\section*{Copper removal between asperity contacts: a wrong derivation and its repair}

\subsection*{Model and conventions}

A patch of copper lies in a slurry that oxidises the metal and grows a passivating film on it. Pad asperities pass over the patch and strip the film. Wanted: the removal rate $R$, the thickness of metal lost per unit time, averaged over many contacts.

Premises:
\begin{enumerate}
\item Contacts recur at a fixed interval $T$ and take no time. Each strips the whole film and restores the same fresh surface.
\item At time $t$ after a contact, the partial current density of copper oxidation, counted positive, is
\begin{equation}
i(t)=i_0\left(1+\frac{t}{t_0}\right)^{-n},\qquad 0\le t\le T,
\label{eq:current}
\end{equation}
with constants $i_0>0$, $t_0>0$ and $n>0$.
\item Each oxidised atom gives up $z$ electrons and is lost from the patch: it dissolves, or it leaves with the film at the next contact.
\item The asperities remove no unoxidised metal, and no metal is redeposited.
\item The metal has molar volume $V_m$. Thicknesses are means over the area of the patch and so vary continuously.
\end{enumerate}

By Faraday's law, with $F$ the Faraday constant, a charge $Q$ per unit area consumes a thickness
\begin{equation}
h=\frac{V_m Q}{zF}.
\label{eq:faraday}
\end{equation}
All cycles are alike. With $Q$ and $h$ taken for one cycle, $R=h/T$. Define
\begin{equation}
x=\frac{T}{t_0},\qquad R_0=\frac{V_m i_0}{zF},\qquad h_0=R_0t_0 .
\label{eq:scales}
\end{equation}
Here $R_0$ is the rate at which the fresh surface recedes, and $h_0$ is the thickness it would lose at that rate in a time $t_0$.

\textbf{Setting.} A strongly inhibited slurry, which here means $n>1$. Given: $T=10$~ms and $n=1.5$. Assumed parameters of the model: $t_0=0.1$~ms, $i_0=1$~A/cm$^2$, $V_m=7$~cm$^3$/mol and $z=2$. All numbers below belong to this model. The scales are $x=100$, $R_0=363$~nm/s and $h_0=36.3$~pm.

\subsection*{The wrong attempt}

\textbf{This derivation is wrong, and so is its answer.} The subscript $w$ marks every quantity that carries the error.

Step 1. The film grows for a time $T$ between contacts. The current density then reached is
\begin{equation}
i(T)=i_0(1+x)^{-n}.
\tag{W1}\label{eq:w1}
\end{equation}

Step 2. Charge is current times time, so one cycle passes
\begin{equation}
Q_w=i(T)\,T=i_0t_0\,x\,(1+x)^{-n}.
\tag{W2}\label{eq:w2}
\end{equation}

Step 3. Faraday's law turns the charge into a thickness per cycle:
\begin{equation}
h_w=\frac{V_mQ_w}{zF}=h_0\,x\,(1+x)^{-n}.
\tag{W3}\label{eq:w3}
\end{equation}

Step 4. Divide by the length of the cycle:
\begin{equation}
R_w=\frac{h_w}{T}=R_0(1+x)^{-n}\qquad\text{(wrong)}.
\tag{W4}\label{eq:w4}
\end{equation}

Wrong conclusions: for $T\gg t_0$ the rate falls as $T^{-n}$ whatever the value of $n$; in the setting each cycle removes $h_w=3.57$~pm, and the rate is $R_w=0.357$~nm/s.

\subsection*{The symptom}

Three checks fail to expose the error. Equation~\eqref{eq:w4} has the dimension of a velocity. It tends to $R_0$ as $T\to0$, when the surface is kept fresh. It tends to $R_0$ as $n\to0$, when the current does not decay. In both limits the current is constant over the cycle, so neither tests how the decay was handled.

\textbf{A check that does expose it.} Compare two intervals $T_2>T_1$. Both cycles start from the same surface. The longer one repeats the shorter one and then runs on with a positive current. Hence, with no integral needed,
\begin{equation}
h(T_2)>h(T_1)\qquad\text{for }T_2>T_1 .
\label{eq:monotone}
\end{equation}
A longer wait cannot remove less metal per cycle. Now differentiate \eqref{eq:w3}:
\begin{equation}
\frac{dh_w}{dT}=R_0\,(1+x)^{-n-1}\bigl[1-(n-1)x\bigr].
\label{eq:slopew}
\end{equation}
For $n>1$ the bracket turns negative beyond $x=1/(n-1)$, and $h_w\to0$ as $T\to\infty$. In the setting $h_w$ peaks at $T=0.200$~ms with the value 14.0~pm, then sinks to 3.57~pm at $T=10$~ms. Metal already lost would have to return to the patch, against premise 4. \emph{This is the symptom: the removal per cycle falls as the cycle lengthens.}

The same contradiction can be put in two other forms.
\begin{itemize}
\item \textbf{Halve the interval.} There are twice as many contacts, and by \eqref{eq:monotone} each removes less. The rate must rise by a factor smaller than 2. Equation~\eqref{eq:w4} gives a factor of 2.79 in the setting.
\item \textbf{Compare a part with the whole.} During $0\le t\le t_0$ the current density is at least $2^{-n}i_0$. For $T\ge t_0$ this opening stretch therefore removes at least $2^{-n}h_0$, here 12.8~pm. That is 3.59 times what \eqref{eq:w3} allows for the entire cycle.
\end{itemize}

For $n\le1$ the bracket in \eqref{eq:slopew} stays positive, and the wrong formula passes test \eqref{eq:monotone}. It is still wrong, as the next section shows.

\subsection*{The faulty line}

The fault is in \eqref{eq:w2}. Line \eqref{eq:w1} is a correct value of the current at one instant. Lines \eqref{eq:w3} and \eqref{eq:w4} are correct operations on a wrong charge.

``Charge is current times time'' holds for a constant current, or for the mean current over the interval. Line \eqref{eq:w2} uses the current at time $T$ in place of that mean. It should read
\begin{equation}
Q=\int_0^T i(t)\,dt=\bar\imath\,T,\qquad
\bar\imath=\frac1T\int_0^T i(t)\,dt .
\label{eq:charge}
\end{equation}

Integration by parts shows what was dropped:
\begin{equation}
Q=i(T)\,T+\int_0^T t\left(-\frac{di}{dt}\right)dt .
\label{eq:parts}
\end{equation}
The first term is $Q_w$. The second is positive, since $di/dt<0$ for $n>0$. So $R_w<R$ for every $T>0$ and every $n>0$. The slip assigns to the whole cycle the smallest current that occurs in it.

\subsection*{The mended derivation}

Insert \eqref{eq:current} into \eqref{eq:charge} and substitute $u=t/t_0$. For $n\ne1$,
\begin{equation}
Q=i_0t_0\int_0^x(1+u)^{-n}\,du
=\frac{i_0t_0}{1-n}\Bigl[(1+x)^{1-n}-1\Bigr].
\label{eq:Q}
\end{equation}
Apply \eqref{eq:faraday} and divide by $T$:
\begin{equation}
\boxed{\,R=\frac{V_m i_0t_0}{zFT(1-n)}
\left[\left(1+\frac{T}{t_0}\right)^{1-n}-1\right]}\qquad(n\ne1).
\label{eq:R}
\end{equation}
For $n>1$ the bracket and $1-n$ are both negative; for $n<1$ both are positive. So $R>0$ in either case. For $n=1$ the integral is a logarithm:
\begin{equation}
R=R_0\,\frac{\ln(1+x)}{x}.
\label{eq:Rlog}
\end{equation}
Under premises 1 to 5 these results hold for any $T>0$.

\textbf{Short intervals, $x\ll1$.} Expand both rates:
\begin{equation}
\frac{R}{R_0}=1-\frac{n}{2}x+O(x^2),\qquad
\frac{R_w}{R_0}=1-nx+O(x^2).
\label{eq:small}
\end{equation}
The limits agree, but the slip doubles the first correction.

\textbf{Long intervals, $n<1$.} The power in the bracket of \eqref{eq:R} grows without bound and outweighs the 1. As $x\to\infty$,
\begin{equation}
R\simeq\frac{R_0}{1-n}\left(\frac{T}{t_0}\right)^{-n}.
\label{eq:weak}
\end{equation}
The wrong attempt has the right exponent here and lacks the factor $1/(1-n)$.

\textbf{Long intervals, $n>1$.} The power in the bracket decays, and the removal per cycle saturates:
\begin{equation}
h=h_\infty\Bigl[1-(1+x)^{1-n}\Bigr],\qquad
h_\infty=\frac{h_0}{n-1},\qquad
R\simeq\frac{h_\infty}{T}.
\label{eq:strong}
\end{equation}
Each contact releases a burst of oxidation of finite total charge. The rate tends to the thickness per burst times the contact frequency $1/T$. The exponent $n$ sets the prefactor and drops out of the power of $T$. Here the wrong attempt has the wrong exponent.

\textbf{The symptom is gone.} Differentiate $h$ through the upper limit of \eqref{eq:charge}:
\begin{equation}
\frac{dh}{dT}=\frac{V_m\,i(T)}{zF}=R_w>0 .
\label{eq:marginal}
\end{equation}
Condition \eqref{eq:monotone} is met. Equation~\eqref{eq:marginal} also identifies what the wrong attempt computed: the extra thickness gained per unit of extra waiting, $dh/dT$, where $h/T$ was wanted.

The true removal per cycle $h$ climbs steadily towards its ceiling $h_\infty=72.5$ pm, while the wrong $h_w$ follows it only for $T\ll t_0$, peaks at $T=0.200$ ms and then sinks towards zero. Both are plotted against the interval $T$ on a logarithmic axis, with $n=1.5$, $t_0=0.1$ ms and $h_0=36.3$ pm held fixed.

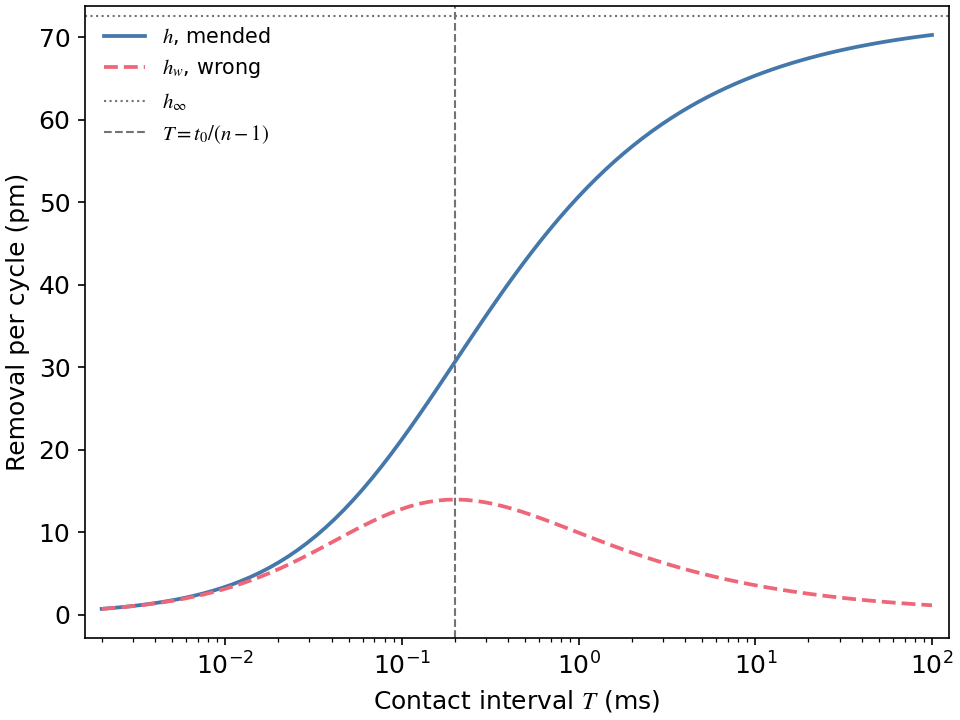

Define the local exponent $m=-d\ln R/d\ln T$, and $m_w$ likewise from $R_w$. From $R=h/T$ with \eqref{eq:marginal}, and from \eqref{eq:w4},
\begin{equation}
m=1-\frac{R_w}{R},\qquad m_w=\frac{nx}{1+x}.
\label{eq:exponent}
\end{equation}
Since $0<R_w<R$, the true exponent obeys $0<m<1$. Under the premises the rate cannot fall faster than $1/T$. For $n>1$ the wrong exponent exceeds 1 once $x>1/(n-1)$, the same threshold as in \eqref{eq:slopew}.

\subsection*{Size of the error}

Divide \eqref{eq:R} by \eqref{eq:w4}. The error factor is
\begin{equation}
E=\frac{R}{R_w}=\frac{\bar\imath}{i(T)}
=\frac{(1+x)^n-(1+x)}{(n-1)\,x}\qquad(n\ne1).
\label{eq:E}
\end{equation}
The parameters $i_0$, $V_m$ and $z$ cancel. As $x\to\infty$, $E$ tends to the constant $1/(1-n)$ for $n<1$. For $n>1$ it grows without bound, as $x^{n-1}/(n-1)$.

For $n=3/2$ put $s=\sqrt{1+x}$, so that $x=(s-1)(s+1)$. Then
\begin{equation}
R=\frac{2R_0}{s(s+1)},\qquad R_w=\frac{R_0}{s^3},\qquad
E=\frac{2s^2}{s+1}.
\label{eq:threehalves}
\end{equation}

\textbf{In the setting,} $s=10.0$. The mean current density is $\bar\imath=18.0$~mA/cm$^2$, against an end value $i(T)=0.985$~mA/cm$^2$. The rates are
\begin{equation}
R=6.53\ \text{nm/s},\qquad
R_w=0.357\ \text{nm/s},\qquad
E=18.3.
\label{eq:numbers}
\end{equation}
The wrong rate is too low by a factor of 18.3: it misses 94.5\% of the removal. The local exponent is $m=0.945$, against $m_w=1.49$. The true removal per cycle, 65.3~pm, has reached 90.0\% of its ceiling $h_\infty=72.5$~pm.

\textbf{Where the missing charge lies.} Let $t_{1/2}$ be the time by which half the charge of a cycle has passed. For $n=3/2$, \eqref{eq:Q} gives
\begin{equation}
1-\left(1+\frac{t_{1/2}}{t_0}\right)^{-1/2}=\frac12\left(1-\frac1s\right),
\qquad
t_{1/2}=t_0\left[\frac{4s^2}{(s+1)^2}-1\right].
\label{eq:half}
\end{equation}
Here $t_{1/2}=0.231$~ms. Half the metal is oxidised in the first 2.31\% of the cycle. Sampling the current at $T/2$ is therefore no repair: the resulting rate, 0.996~nm/s, is still too low by a factor of 6.56.

\textbf{Dependence on the interval.} The table varies $T$ with all other parameters fixed. Down the rows $h$ rises towards $h_\infty$, while $h_w$ rises and then falls.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (ms) & $h$ (pm) & $h_w$ (pm) & $R$ (nm/s) & $R_w$ (nm/s) & $E$\\
\hline
0.05 & 13.3 & 9.87 & 266 & 197 & 1.35\\
0.2 & 30.7 & 14.0 & 153 & 69.8 & 2.20\\
1 & 50.7 & 9.94 & 50.7 & 9.94 & 5.10\\
10 & 65.3 & 3.57 & 6.53 & 0.357 & 18.3\\
100 & 70.3 & 1.15 & 0.703 & 0.0115 & 61.3\\
\hline
\end{tabular}
\end{center}

\textbf{Dependence on the assumed $t_0$.} At $T=10$~ms, a value of $t_0$ ten times larger gives $E=5.10$, and one ten times smaller gives $E=61.3$.

\textbf{Rescaling $i_0$ is no repair either.} Multiply $i_0$ in \eqref{eq:w4} by 18.3, so that the wrong formula returns the true rate at $T=10$~ms. Now halve the interval. The true rate rises by a factor of 1.91, below the bound of 2. The rescaled formula still rises by a factor of 2.79, and so overshoots the true rate by 45.9\%.